In a thin semiconductor film, a charge polarises the surrounding dielectric, and the response can be described by image charges. This dielectric confinement competes with quantum confinement, the kinetic energy cost of squeezing a carrier between the walls. The example is an effective-mass model of a film with silicon-like parameters (dielectric constant 11.8). The outside responds to the carrier itself with its high-frequency constant, $\varepsilon_h$, and to a fixed donor ion with its static constant, $\varepsilon_o$.

For the subband edge, the image term falls as $1/t$ and the confinement term as $1/t^2$, where $t$ is the film thickness. Their ratio is therefore $t/t_c$, with $t_c$ the thickness at which the dashed and dotted lines cross in panel (a).

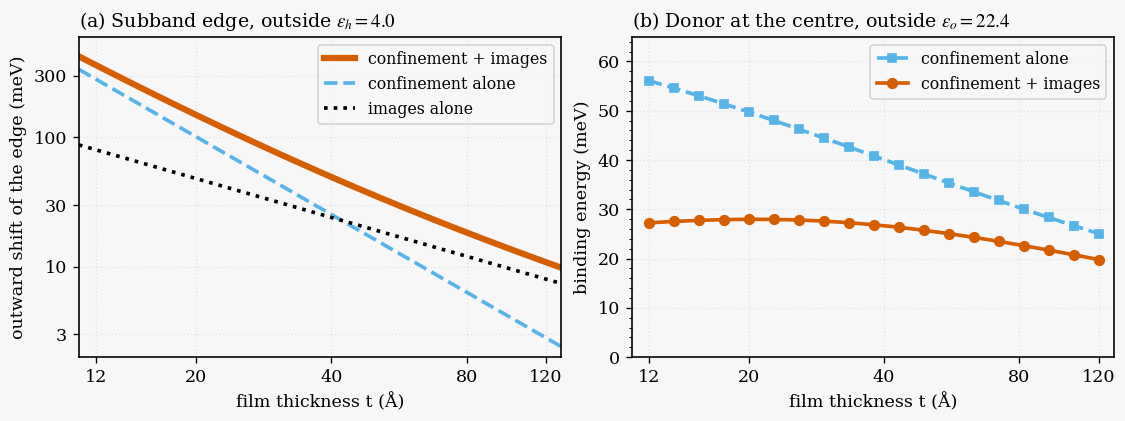

Images would contribute less than a tenth of the confinement energy only below $t_c/10$, which is thinner than one lattice constant of silicon (5.4 Å). Confinement becomes equally minor only above $10\,t_c$, beyond the right edge of the plot. Neither term is negligible anywhere in the range drawn. Thinning the film raises the image shift but lowers its share of the total: at 12 Å it is about 80 meV, still more than a fifth of the whole.

For a donor at the centre, the images act against confinement. Because $\varepsilon_o$ exceeds the film's own constant, the surroundings help to screen the ion, and more so as the film thins. The vertical gap between the curves in panel (b) measures the loss: about a fifth of the confinement-only binding at 120 Å, and about half at 12 Å. Below 40 Å the two effects nearly cancel, and the orange curve passes through a shallow maximum.

Against the thermal energy at 300 K, 26 meV, confinement alone would suggest a binding of about $2k_BT$ in the thinnest film; with images it is about $1k_BT$. The variational wavefunction underestimates the binding in the thickest films, so the rise of both curves from the right edge is somewhat exaggerated.

Time and hardware: a run of the calculation behind this needed 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
